# Defect planes at a critical point: relevance and the Bariev exponent

A plane of modified bonds in a critical magnet can fade, persist or grow as the system is viewed on larger scales. Power counting gives the growth exponent in any dimension $d$. In the two-dimensional Ising model this exponent vanishes, and the local magnetisation exponent then depends continuously on the defect strength. Both results are derived here. In two dimensions the "plane" is a line.

## 1. Premises and conventions

1. The bulk has a continuous transition with reduced temperature $t=(T-T_c)/T_c$ and correlation length $\xi\sim|t|^{-\nu}$.
2. Weak modified bonds couple to the local energy density $\varepsilon$, taken as the leading local operator that is even under spin reversal.
3. A local operator of scaling dimension $x$ has critical correlations $r^{-2x}$. Under a change of length scale by $b$, a coupling with eigenvalue $y$ becomes $b^{y}$ times itself: it grows for $y>0$ and is marginal for $y=0$.
4. For the Bariev exponent, the two-dimensional critical system with a straight defect is covariant under conformal maps.

All couplings are ferromagnetic, and $\arctan$ denotes the principal value.

## 2. Growth exponent of a defect plane

A uniform temperature shift adds $t\int d^dr\,\varepsilon$ to the reduced Hamiltonian. Rescaling gives $t'=b^{d-x_\varepsilon}t$, while $\xi'=\xi/b$ requires $t'=b^{1/\nu}t$. Hence

$$x_\varepsilon=d-\frac1\nu .$$

A defect plane adds $u\int d^{d-1}r\,\varepsilon$, with the integral running over the plane. Its linearised rescaling is therefore $u'=b^{y}u$ with

$$\boxed{y=(d-1)-x_\varepsilon=\frac1\nu-1}.$$

The plane is relevant for $\nu<1$, irrelevant for $\nu>1$ and marginal to this order for $\nu=1$.

The two-dimensional Ising model has $\nu=1$. To see this, take the quantum chain with transverse field $h$ and uniform bond $J$. The fermion form derived in Section 3 gives its excitation energies

$$\epsilon(q)=2\sqrt{h^2+J^2-2hJ\cos q}.$$

The gap is $2|h-J|$, so the inverse correlation length vanishes linearly at $h=J$. What the marginal defect does must now be found beyond power counting.

## 3. A ring with two defects

Take a ring of $N=2M$ spins at $h=J$:

$$H=-J\sum_n\sigma_n^z-J\sum_n j_n\sigma_n^x\sigma_{n+1}^x .$$

Here $j_M=j_N=\kappa$, with $\kappa=J_{\rm def}/J>0$, and every other $j_n$ is 1. The two defect bonds sit opposite each other. Section 6 shows why this ring describes a single defect line in the plane.

Define the Majorana operators

$$A_n=\Big(\prod_{m<n}\sigma_m^z\Big)\sigma_n^x,\qquad B_n=\Big(\prod_{m<n}\sigma_m^z\Big)\sigma_n^y .$$

They square to 1 and anticommute with one another. Multiplying Pauli matrices gives $\sigma_n^z=-iA_nB_n$ and, inside the chain, $\sigma_n^x\sigma_{n+1}^x=-iB_nA_{n+1}$. The bond that closes the ring is $\sigma_N^x\sigma_1^x=iP\,B_NA_1$, where $P=\prod_n\sigma_n^z$ is conserved. Therefore

$$H=-iJ\sum_{m,n}B_m\mathcal M_{mn}A_n,$$

with $\mathcal M_{nn}=1$, $\mathcal M_{n,n+1}=-j_n$ and $\mathcal M_{N1}=-z\kappa$, where $z=-P$.

A singular-value decomposition of $\mathcal M$ turns $H$ into independent terms with energies $\pm Js_k$, where $s_k\ge0$ are the singular values. The fermion vacuum has energy $-J\sum_k s_k$, and exciting mode $k$ costs $2Js_k$. For uniform bonds, Fourier transformation of $\mathcal M\mathcal M^T$ gives the dispersion used in Section 2, after its diagonal is restored to $h/J$.

**Parity of the vacuum.** The two orthogonal rotations in the decomposition multiply $P$ by their determinants. The vacuum thus has parity equal to the sign of $\det\mathcal M$, and expansion of the cyclic determinant gives

$$\det\mathcal M=1-z\kappa^2 .$$

- For $P=+1$, $z=-1$ and the determinant is positive. The vacuum is allowed.
- For $P=-1$, $z=+1$. The vacuum is allowed for $\kappa>1$. For $\kappa<1$ it has the wrong parity, so the lowest allowed state has the lowest mode excited.

At $\kappa=1$ the lowest odd mode has zero energy and both prescriptions agree. Let $S_\pm$ be the sum of singular values at $z=\pm1$. The gap between the lowest odd and even states is

$$\frac{\Delta}{J}=S_- -S_+ +\begin{cases}0,&\kappa\ge1,\\2s_{\min},&\kappa<1,\end{cases}\tag{1}$$

where $s_{\min}$ is the smallest singular value at $z=+1$.

## 4. The sums as one integral

For $a,b\ge0$,

$$\int_0^\infty\ln\frac{\omega^2+a^2}{\omega^2+b^2}\,d\omega=\pi(a-b),$$

as differentiation with respect to $a$ and the value zero at $a=b$ show. With $D_z(\omega)=\det(\mathcal M\mathcal M^T+\omega^2)$ it follows that

$$S_+-S_-=\frac1\pi\int_0^\infty\ln\frac{D_+(\omega)}{D_-(\omega)}\,d\omega .\tag{2}$$

**The determinant.** The matrix $\mathcal M\mathcal M^T$ is cyclic tridiagonal, with diagonal $1+j_n^2$ and neighbours $-j_n$. Give its two corner entries the values $-z\kappa$ and $-\kappa/z$ for general complex $z$. Terms that run once round the ring contribute $-\kappa^2(z+1/z)$, and all other terms are independent of $z$. Hence

$$D_z=G(\omega)-\kappa^2(z+1/z).$$

To find $G$, solve $(\mathcal M\mathcal M^T+\omega^2)u=0$ step by step. With $v_n=u_n-j_{n-1}u_{n-1}$ the equation becomes

$$v_{n+1}=\frac{v_n+\omega^2u_n}{j_n},\qquad u_{n+1}=j_nu_n+v_{n+1}.$$

Each step is a $2\times2$ matrix of determinant 1. Let $\mathcal T$ be the matrix for half the ring, including one defect. The whole ring gives $\mathcal T^2$. If $z$ is an eigenvalue of $\mathcal T^2$, a nonzero solution closes with the factor $z$, so $D_z=0$. This fixes $G=\kappa^2\,{\rm tr}\,\mathcal T^2$. With $\tau={\rm tr}\,\mathcal T$ and ${\rm tr}\,\mathcal T^2=\tau^2-2$,

$$D_+=\kappa^2(\tau^2-4),\qquad D_-=\kappa^2\tau^2 .\tag{3}$$

**The trace.** Cyclic reordering gives

$$\tau={\rm tr}\left[\begin{pmatrix}1/\kappa&0\\0&\kappa\end{pmatrix}\begin{pmatrix}1+\omega^2&\omega^2\\1&1\end{pmatrix}^{M}\right].$$

Set $\omega=2\sinh(p/2)$. The second matrix, called $\mathcal A$, has determinant 1 and trace $2\cosh p$, so

$$\mathcal A^M=\frac{\sinh(Mp)\,\mathcal A-\sinh((M-1)p)\,\mathbb 1}{\sinh p}.$$

Its diagonal entries give

$$\tau=\frac{\kappa^{-1}\cosh\big((M+\tfrac12)p\big)+\kappa\cosh\big((M-\tfrac12)p\big)}{\cosh(p/2)} .\tag{4}$$

Equations (1)–(4) hold for every even $N\ge4$.

## 5. The large-ring limit

Put $t_p=Mp$ and let $M\to\infty$. Then $d\omega\to dt_p/M=2\,dt_p/N$ and $\tau\to(\kappa+\kappa^{-1})\cosh t_p$. The limit may be taken under the integral: equation (4) gives $\tau\ge2\min(\kappa,1/\kappa)\cosh t_p$, so the integrand has an integrable exponential bound at large $t_p$. At bounded $t_p$ the convergence is uniform for $\kappa\ne1$. For $\kappa=1$, $\tau=2\cosh t_p$ at every $M$, and the logarithm at the origin is integrable.

Define

$$\alpha=\arctan(1/\kappa),\qquad \frac{2}{\kappa+\kappa^{-1}}=\sin2\alpha .$$

Let $\gamma\in(0,\pi/2]$ satisfy $\sin\gamma=\sin2\alpha$. The required integral is

$$I(\gamma)=\int_0^\infty\ln\left(1-\frac{\sin^2\gamma}{\cosh^2t_p}\right)dt_p .$$

Differentiate and substitute $r=\tanh t_p$:

$$I'(\gamma)=-2\sin\gamma\cos\gamma\int_0^1\frac{dr}{\cos^2\gamma+r^2\sin^2\gamma}=-2\gamma .$$

Since $I(0)=0$, $I(\gamma)=-\gamma^2$; continuity includes the endpoint. Equation (2) becomes

$$N(S_--S_+)\to\frac{2\gamma^2}{\pi}.$$

**Case $\kappa\ge1$.** Here $\gamma=2\alpha$ and equation (1) gives $N\Delta/J\to8\alpha^2/\pi$.

**Case $\kappa<1$.** Here $\gamma=\pi-2\alpha$. The smallest singular value follows from $D_+=0$ at $\omega=is$, that is, $t_p=i\theta$ and $\cos\theta=\pm\sin2\alpha$. The smallest positive root is $\theta=2\alpha-\pi/2$, so $Ns_{\min}\to2\theta$. Then

$$\frac{N\Delta}{J}\to\frac2\pi(\pi-2\alpha)^2+4\left(2\alpha-\frac\pi2\right)=\frac{8\alpha^2}{\pi}.$$

The two cases give one formula:

$$\Delta=\frac{8J\alpha^2}{\pi N}+o(1/N).\tag{5}$$

## 6. From the gap to the magnetisation exponent

Place the defect line through the origin of the plane. The map $w=(N/2\pi)\ln\zeta$, with $\zeta$ the complex coordinate, turns the plane into a cylinder of circumference $N$. The two halves of the line become two opposite defects parallel to the axis. Because the defect is marginal, the local scale factor leaves its strength unchanged.

For two spins at distances $r_1,r_2$ on the same half-line, let $x_\sigma$ be the dimension of the defect spin. Conformal covariance changes their correlation $|r_1-r_2|^{-2x_\sigma}$ into

$$\left(\frac{2\pi}{N}\right)^{2x_\sigma}\left[\frac{r_1r_2}{(r_1-r_2)^2}\right]^{x_\sigma}\sim e^{-2\pi x_\sigma|\ell_1-\ell_2|/N},$$

where $\ell_i=(N/2\pi)\ln r_i$ and the separation on the cylinder is large.

On the ring the decay rate is $\Delta/v$, where $v$ is the excitation velocity. The lowest odd state does contribute. In the $\sigma^z$ basis the off-diagonal elements of $H$ are nonpositive and connect all states of one parity. By the Perron–Frobenius theorem, the lowest state of each parity has positive amplitudes. The nonnegative matrix $\sigma_n^x$ therefore has a nonzero element between them.

At criticality $\epsilon(q)=4J|\sin(q/2)|$, hence $v=2J$. Equating the decay rates gives

$$x_\sigma=\frac{N\Delta}{2\pi v}=\frac{2\alpha^2}{\pi^2}.$$

Below $T_c$, scaling gives $m_{\rm def}\sim\xi^{-x_\sigma}\sim|t|^{\nu x_\sigma}$. With $\nu=1$,

$$\boxed{\beta_{\rm def}=\frac{2}{\pi^2}\arctan^2\frac1\kappa}\qquad\text{(quantum chain: }\kappa=J_{\rm def}/J).$$

For $\kappa=1$ this is the bulk value $1/8$. As $\kappa\to0$ it tends to $1/2$, and as $\kappa\to\infty$ it tends to zero. The continuous dependence on $\kappa$ shows that the defect stays marginal beyond first order.

The local exponent falls smoothly from near 1/2 for weak defect bonds towards zero for strong ones, crossing the bulk value 1/8 at $\kappa=1$. The curve is the boxed formula for $\beta_{\rm def}$, drawn against $\kappa$ on a logarithmic axis.

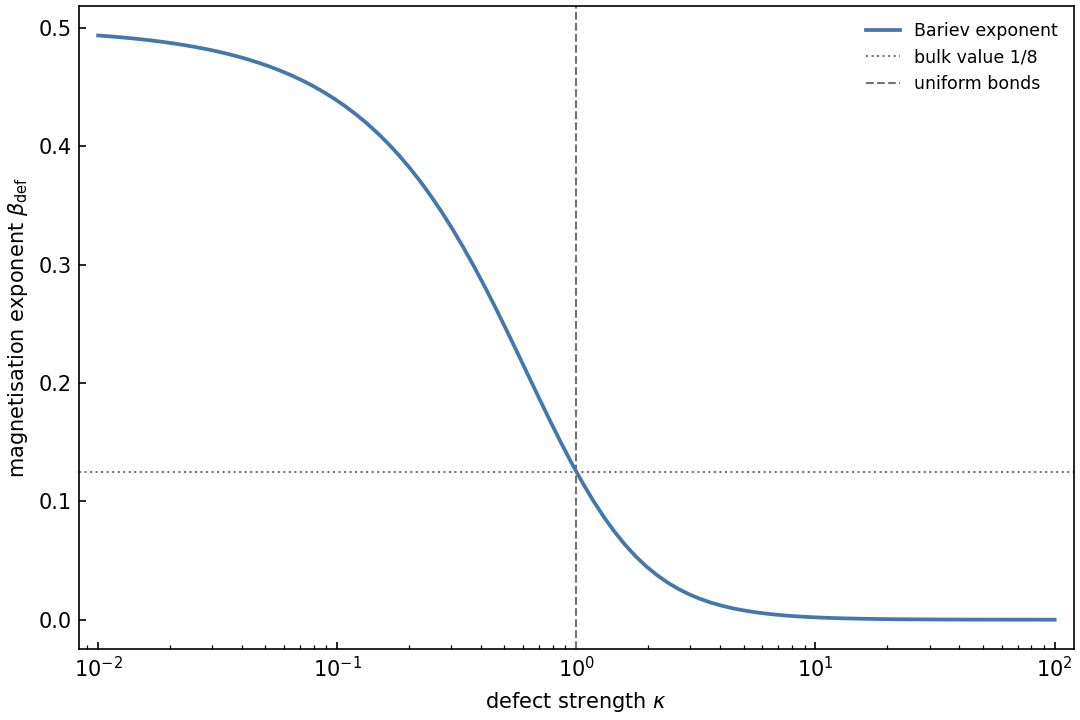

## 7. The classical ladder defect

On the square lattice, let the bonds that cross the defect line have reduced coupling $K_{\rm def}$ and the parallel ones elsewhere $K$. The row transfer matrix along the line is, up to a constant,

$$V=e^{K^*\sum\sigma^z_n}\,e^{\sum K_n\sigma^x_n\sigma^x_{n+1}},\qquad \tanh K^*=e^{-2K_\parallel},$$

where $K_\parallel$ couples successive rows. The bulk is critical at $K^*=K$. Write $C=\cosh2K$, $S=\sinh2K$, $c_n=\cosh2K_n$ and $s_n=\sinh2K_n$.

Insert $\Psi=\sum_n(a_nA_n-ib_nB_n)$ into $V\Psi V^{-1}=\lambda\Psi$. The Majorana algebra gives

$$c_nb_n+s_na_{n+1}=\lambda(Cb_n+Sa_n),$$
$$c_na_{n+1}+s_nb_n=\lambda(Ca_{n+1}+Sb_{n+1}).$$

Each step $(a_n,b_n)\to(a_{n+1},b_{n+1})$ again has determinant 1. The equations form a cyclic tridiagonal system, so the argument for equation (3) gives $D_+/D_-=1-4/\tau^2$ once more.

Put $\lambda=e^{i\omega}$. For small $\omega$ a bulk step is $\exp(i\omega\mathcal G/S)$ to first order, with

$$\mathcal G=\begin{pmatrix}S&C\\-C&-S\end{pmatrix},\qquad\mathcal G^2=-\mathbb 1 .$$

At $\lambda=1$ the defect step is a matrix $Q$. Solving the two equations with $c_0=\cosh2K_{\rm def}$ and $s_0=\sinh2K_{\rm def}$ gives

$$Q=\begin{pmatrix}\dfrac{S}{s_0}&\dfrac{C-c_0}{s_0}\\\dfrac{c_0-C}{s_0}&\dfrac{s_0}{S}-\dfrac{(c_0-C)^2}{s_0S}\end{pmatrix}.$$

Direct multiplication yields ${\rm tr}(Q\mathcal G)=0$ and

$${\rm tr}\,Q=\frac{2(c_0C-1)}{s_0S}=\kappa+\frac1\kappa,\qquad \boxed{\kappa=\frac{\tanh K_{\rm def}}{\tanh K}} .$$

With $t_p=\omega M/S$, the half-ring trace tends to $(\kappa+\kappa^{-1})\cosh t_p$, as in the chain. The mode energies $\gamma_k$, defined by $\lambda=e^{\pm\gamma_k}$, enter the logarithm of the leading eigenvalue as $\frac12\sum_k\gamma_k$. Their sums obey

$$\int_{-\pi}^{\pi}\ln\frac{\cosh\gamma_a-\cos\omega}{\cosh\gamma_b-\cos\omega}\,d\omega=2\pi(\gamma_a-\gamma_b).$$

A bulk step has trace $2+2(1-\cos\omega)/S^2$, which exceeds 2 away from $\omega=0$. The trace $\tau$ then grows exponentially with $M$, so the $1/N$ term comes from $\omega\sim1/N$. There $\gamma=S|q|$, the velocity is $S$, and the integral is again $I(\gamma)$.

The parity rule also carries over. At $\lambda=1$ a bulk step is the identity, so $\tau=\kappa+1/\kappa$, which exceeds 2 for $\kappa\ne1$. No odd mode reaches zero energy while $K$ is lowered towards zero at fixed $\kappa$, and in that limit $V$ generates the quantum chain with the same $\kappa$. The Bariev formula thus holds for the ladder with this $\kappa$.

## 8. Numerical illustration: a grain boundary in three dimensions

Consider a model magnetic electrode with uniaxial spins and short-range Ising couplings. It is taken as three-dimensional, with one flat grain boundary wider than every length used below. The given eigenvalue is $y=$ 0.587. Section 2 then gives

$$\nu=\frac1{1+y},$$

which is 0.630. The boundary is relevant, so the marginal two-dimensional formula does not apply to it.

Let the defect scaling field at the lattice spacing $a$ have assumed magnitude $u_0=$ 0.05, with assumed $a=$ 0.3 nm. At length $\ell$ the linearised flow gives $|u(\ell)|=u_0(\ell/a)^y$. Define the crossover length by continuing this flow to $|u(\ell_*)|=1$:

$$\ell_*=a\,u_0^{-1/y}.$$

The result is $\ell_*=$ 49.4 nm.

Assume further that $\xi=a|t|^{-\nu}$ and $T_c=$ 600 K. Setting $\xi=\ell_*$ and using $y\nu=1-\nu$ gives

$$|t_*|=u_0^{1/(1-\nu)},\qquad |T-T_c|_*=T_c|t_*| .$$

For this model $|t_*|=$ 3.04 × 10⁻⁴, which corresponds to a temperature distance of 0.182 K. Within the linearised flow, $|u(\xi)|$ is below 1 farther from $T_c$ and exceeds 1 closer to it.